\section*{Where two equal boxes cancel}

A short and a long microstrip in a CMOS metal stack are read through the same pads and feeds. Two matrix products then yield the propagation constant of the line, although the pads and feeds are unknown. The cancellation rests on the boxes being equal in both readings. This guide drops that assumption and follows a change of contact resistance into the extracted attenuation. Cover the text below each \textbf{Predict} until you have an answer.

\textbf{Conventions.} Time dependence is $e^{j\omega t}$. At each port $a$ is the incident and $b$ the outgoing wave, and the cascade matrix $T$ is defined by
\begin{equation}
\begin{pmatrix} b_1\\ a_1\end{pmatrix}=T\begin{pmatrix} a_2\\ b_2\end{pmatrix}.
\end{equation}
Matrices of networks in series multiply from left to right. The line carries one mode with $\gamma=\alpha+j\beta$ and $\alpha>0$. Its waves are normalised to its own characteristic impedance, so a length $L$ has no reflection and
\begin{equation}
\Lambda=\begin{pmatrix} e^{-\theta}&0\\0&e^{\theta}\end{pmatrix},\qquad \theta=\gamma L .
\end{equation}

The short structure is the thru. Cut it in the middle: everything to the left is box $X$, everything to the right is box $Y$. The long structure has the same two boxes with an extra length $L$ of the same line between them. Both boxes transmit, so $X$ and $Y$ are invertible, and no signal bypasses the line.

\section*{The theorem, and the place of the assumption}

The two readings are
\begin{equation}
T_{\rm thru}=XY,\qquad T_{\rm line}=X\Lambda Y .
\end{equation}

\textbf{Predict.} Which box survives in $M=T_{\rm line}T_{\rm thru}^{-1}$?

The inverse of the thru is $Y^{-1}X^{-1}$, so $Y$ meets its own inverse:
\begin{equation}
M=X\Lambda\,YY^{-1}X^{-1}=X\Lambda X^{-1}.
\end{equation}
Thus $M$ is similar to $\Lambda$. Its eigenvalues are $e^{-\theta}$ and $e^{\theta}$, and the one of smaller modulus is $e^{-\theta}$ because $\alpha>0$. Its logarithm gives $\alpha$ directly, and gives $\beta$ up to a multiple of $2\pi/L$, which a rough estimate of $\beta$ settles.

The eigenvectors are the columns of $X$, each up to a free factor. Two ratios are therefore fixed:
\begin{equation}
\rho=\frac{X_{21}}{X_{11}},\qquad \sigma=\frac{X_{12}}{X_{22}} .
\end{equation}

The assumption enters twice. Equality of the right boxes turns $YY^{-1}$ into the identity. Equality of the left boxes makes the outer factors $X$ and $X^{-1}$ inverse to each other, which is what similarity requires.

\section*{One contact changes}

Let the readings be referred to the probe tips, with a real reference impedance $Z_0$. Between the thru and the line reading, the contact resistance at port 1 rises by $\delta R$. Put $z=\delta R/Z_0$.

In normalised form the voltage is $a+b$. A series resistor leaves the current $i=b_2-a_2$ unchanged from one side to the other and adds $zi$ to the voltage on the left. Half of the added voltage goes to each wave:
\begin{equation}
b_1=a_2+\tfrac{z}{2}(b_2-a_2),\qquad a_1=b_2+\tfrac{z}{2}(b_2-a_2).
\end{equation}
The matrix of the extra resistance is therefore
\begin{equation}
D=1+\frac z2 N,\qquad N=\begin{pmatrix}-1&1\\-1&1\end{pmatrix}=\begin{pmatrix}1\\1\end{pmatrix}\begin{pmatrix}-1&1\end{pmatrix}.
\end{equation}
The left box in the line reading is now $DX$, so the processed matrix is
\begin{equation}
M'=DX\Lambda X^{-1}=DM .
\end{equation}

\textbf{Predict.} $M'$ is a two-by-two matrix. Which two numbers fix its eigenvalues, and which of them has changed?

Trace and determinant fix them. Since $\det D=1$ and $\det M=1$, the determinant is still 1. The eigenvalues thus remain a reciprocal pair $e^{\mp\theta'}$, and the trace carries the whole error:
\begin{equation}
2\cosh\theta'=2\cosh\theta+\frac z2\,{\rm tr}(NM).
\end{equation}

To evaluate the last term, use the factorised form of $N$:
\begin{equation}
{\rm tr}(NM)=\begin{pmatrix}-1&1\end{pmatrix}X\Lambda X^{-1}\begin{pmatrix}1\\1\end{pmatrix}.
\end{equation}
The row times $X$ has entries $X_{21}-X_{11}$ and $X_{22}-X_{12}$. The column multiplied by $X^{-1}$ has entries $(X_{22}-X_{12})/\det X$ and $(X_{11}-X_{21})/\det X$. Both eigenvalues thus carry the same product, with opposite signs:
\begin{equation}
{\rm tr}(NM)=2G\sinh\theta,\qquad G=\frac{(X_{11}-X_{21})(X_{22}-X_{12})}{\det X}.
\end{equation}
With $s=zG/2$ the altered eigenvalues obey
\begin{equation}
\cosh\theta'=\cosh\theta+s\sinh\theta .
\end{equation}
No expansion has been made so far.

\section*{The first correction}

Write $\theta'=\theta+\delta$, where $\delta$ goes to zero with $s$. For $\sinh\theta\neq0$, the addition theorem gives
\begin{equation}
\sinh\delta+\coth\theta\,(\cosh\delta-1)=s .
\end{equation}

\textbf{Predict.} What is $\delta$ to first order, and does it depend on the length $L$?

The first term on the left begins with $\delta$, the second with $(\delta^2/2)\coth\theta$. Hence
\begin{equation}
\delta=s-\frac{s^2}{2}\coth\theta+\dots
\end{equation}
The first correction does not contain $L$. Dividing by $L$ gives the error of the propagation constant:
\begin{equation}
\boxed{\;\gamma'-\gamma=\frac{\delta R}{2Z_0L}\,G\;}
\end{equation}
It holds for $|s|\ll1$ and $|s\coth\theta|\ll1$. The second condition excludes lengths at which $\sinh\theta$ comes too close to zero, which for small loss are multiples of half a wavelength.

The factor $G$ can be read from the data. Dividing its numerator and denominator by $X_{11}X_{22}$ gives
\begin{equation}
G=\frac{(1-\rho)(1-\sigma)}{1-\rho\sigma}.
\end{equation}
The eigenvectors thus supply the sensitivity of the eigenvalues, up to the first-order errors of the ratios themselves.

\section*{What the pad does to the sensitivity}

Take a left box made of a common contact resistance $r Z_0$, a shunt pad capacitance $C$, and a feed of length $\ell$ of the same line, with $\theta_f=\gamma\ell$. The characteristic impedance of the line is taken equal to the real reference $Z_0$, so the box contains no impedance step. For the shunt element the voltage $a_2+b_2$ is common to both sides, and the current on the left is larger by $p(a_2+b_2)$, where $p=j\omega CZ_0$. Its matrix is
\begin{equation}
1+\frac p2K,\qquad K=\begin{pmatrix}-1&-1\\1&1\end{pmatrix}.
\end{equation}

\textbf{Predict.} Of the three parts (common resistance, pad, feed), which can alter $G$?

The differences $X_{11}-X_{21}$ and $X_{22}-X_{12}$ come from the row $(-1\;\;1)$, which measures current. A series resistance leaves current unchanged, so $r$ drops out. The feed multiplies the first column of $X$ by $e^{-\theta_f}$ and the second by $e^{\theta_f}$. These factors cancel in the product. The pad remains, with differences $1-p$ and $1+p$, and all determinants are 1:
\begin{equation}
G=(1-p)(1+p)=1+(\omega CZ_0)^2 .
\end{equation}
This $G$ is real and at least 1. A resistance change therefore shifts $\alpha$ at first order and leaves $\beta$ unchanged at that order. The pad enlarges the shift.

\section*{The size at 100 GHz}

Consider a model microstrip with these parameters. The length difference is $L=$ 350 $\mu$m. Assumed are an effective permittivity of 4, an attenuation of 0.6 dB/mm, a real characteristic impedance $Z_0=$ 50 $\Omega$ equal to the tip reference, a pad capacitance of 12 fF, and a contact change $\delta R=$ 0.2 $\Omega$. All results below belong to this model.

The phase constant is $\beta=\omega\sqrt{\varepsilon_{\rm eff}}/c$, so the extra line turns the phase by 84.1 degrees. Its attenuation is $\alpha L=$ 24.2 mNp, from the conversion $1\ {\rm Np}=20/\ln 10$ dB.

\textbf{Predict.} The contact change is 0.40\% of $Z_0$. Will the relative error of $\alpha$ be smaller or larger than that?

The pad gives $G=$ 1.14, hence $s=$ 2.28 mNp. This must be compared with $\alpha L$, not with 1:
\begin{equation}
\frac{\alpha'-\alpha}{\alpha}=\frac{\delta R}{2Z_0}\,\frac{G}{\alpha L}.
\end{equation}
The result is 9.45\%. The extracted attenuation rises from 0.6 to 0.657 dB/mm. The error is larger than the relative contact change because $G/(2\alpha L)$ exceeds 1 here: the short line offers little loss against which the extra resistance is counted.

The second-order term of $\delta$ has a modulus of 0.012\% of the first. The first correction therefore describes this case.

How far does the first correction miss when the length difference comes close to half a wavelength? The plot shows the attenuation shift $(\alpha'-\alpha)L$ from the full eigenvalues, divided by $s$, against $L$ for three contact changes, with the frequency kept at 100 GHz and the other model parameters unchanged. The shift falls below the first correction in a rounded dip at half a wavelength, 749 $\mu$m, which deepens as $\delta R$ grows; away from it the curves return towards 1.

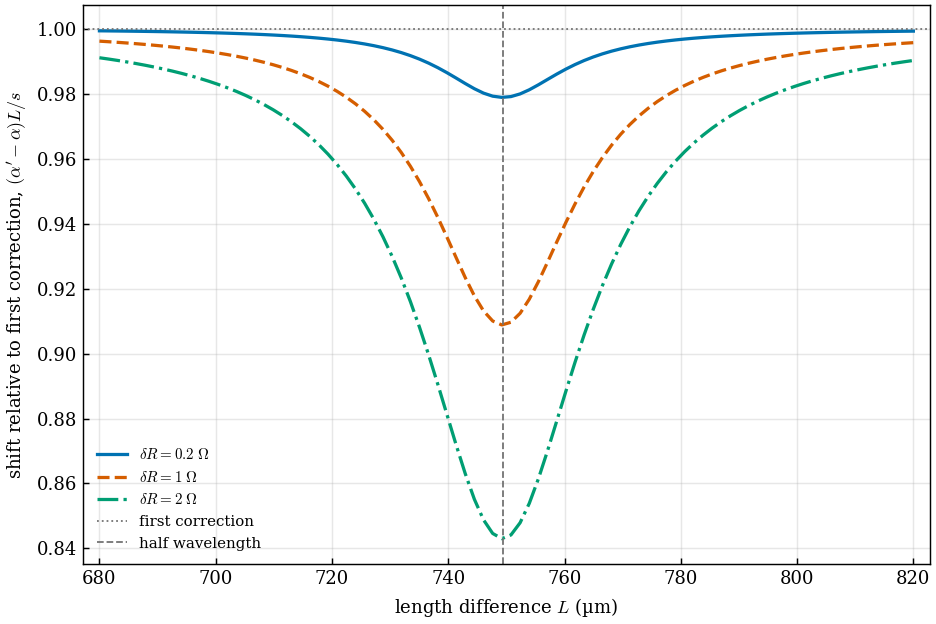

\section*{The eigenvectors move too}

The theorem also promised $\rho$ and $\sigma$. To see their errors, express $M'$ in the basis of the columns of $X$:
\begin{equation}
X^{-1}M'X=(1+P)\Lambda,\qquad P=\frac z2X^{-1}NX .
\end{equation}
Let the first eigenvector be $(1,\epsilon)$ in this basis. To first order, the second row of the eigenvalue equation reads $P_{21}e^{-\theta}+e^{\theta}\epsilon=e^{-\theta}\epsilon$. The factorised $N$ gives $P_{21}=-(z/2)(X_{11}-X_{21})^2/\det X$, and therefore
\begin{equation}
\epsilon=\frac z2\,\frac{(X_{11}-X_{21})^2}{\det X}\,\frac{1}{e^{2\theta}-1}.
\end{equation}
The ratio of the components of $x_1+\epsilon x_2$, where $x_1,x_2$ are the columns of $X$, changes by $\epsilon\det X/X_{11}^2$. The same steps for the second eigenvector complete the pair:
\begin{equation}
\delta\rho=\frac z2\frac{(1-\rho)^2}{e^{2\theta}-1},\qquad
\delta\sigma=\frac z2\frac{(1-\sigma)^2}{1-e^{-2\theta}} .
\end{equation}
These are errors relative to the box present in the thru reading.

\textbf{Predict.} Is $\rho$ hurt as badly as $\alpha$?

With $r=0$ the pad model gives $\rho=p/(2-p)$ and $\sigma=-p/(2+p)$. The relative changes are $|\delta\rho/\rho|=$ 0.58\% and $|\delta\sigma/\sigma|=$ 0.61\%. Both are smaller than the relative error of $\alpha$. The eigenvector errors have no factor $1/(\alpha L)$ at this length, where $e^{2\theta}$ is far from 1.

\section*{If the other contact changes as well}

Let port 2 gain a resistance $z_2Z_0$ at its tip. The right box becomes $YD_2$ with $D_2=1+(z_2/2)N$, and the identity between the boxes is replaced by $1+Q$:
\begin{equation}
YD_2Y^{-1}=1+Q,\qquad Q=\frac{z_2}{2}YNY^{-1}.
\end{equation}
In the basis of $X$ the processed matrix is $(1+P)\Lambda(1+Q)$. To first order its smaller eigenvalue is $e^{-\theta}(1+P_{11}+Q_{11})$, because off-diagonal elements affect eigenvalues at second order. With $P_{11}=-zG/2$ and
\begin{equation}
Q_{11}=-\frac{z_2}{2}H,\qquad H=\frac{(Y_{11}+Y_{12})(Y_{21}+Y_{22})}{\det Y},
\end{equation}
the combined error is
\begin{equation}
\gamma'-\gamma=\frac{zG+z_2H}{2L}.
\end{equation}
For the mirror image of the left box, $H=G$. Equal rises at both contacts then double the error to 18.9\%, while equal and opposite changes cancel at first order.

\section*{Try it yourself}

\textbf{1. How steady must the contact be?} Find the change at port 1 that shifts $\alpha$ by 1\%.

\emph{Answer.} Solving the relative-error formula for $\delta R$ gives $\delta R=2Z_0\,\alpha L\,(\Delta\alpha/\alpha)/G$, where $\Delta\alpha=\alpha'-\alpha$. In the model this is 21.2 m$\Omega$.

\textbf{2. Does a longer line help?} Triple $L$ and keep $\delta R=$ 0.2 $\Omega$.

\emph{Answer.} The shift $s$ stays the same while $\alpha L$ triples, so the relative error falls to one third, 3.15\%.

\textbf{3. What if the pad changes instead?} Let the pad capacitance at port 1 be larger by an assumed 1 fF in the line reading. Predict first whether $\alpha$ or $\beta$ suffers.

\emph{Answer.} Replace $zN$ by $yK$ with $y=j\omega\,\delta C\,Z_0$. The same trace calculation, now with voltages in place of currents, gives
\begin{equation}
\gamma'-\gamma=\frac{y}{2L}\,\frac{(X_{11}+X_{21})(X_{12}+X_{22})}{\det X}.
\end{equation}
For the pad and feed with $r=0$ the fraction containing $X$ equals 1. The shift is imaginary, so $\beta$ suffers at first order and $\alpha$ does not. The relative error of $\beta$ is $\omega\,\delta C\,Z_0/(2\beta L)$, or 1.07\% in the model.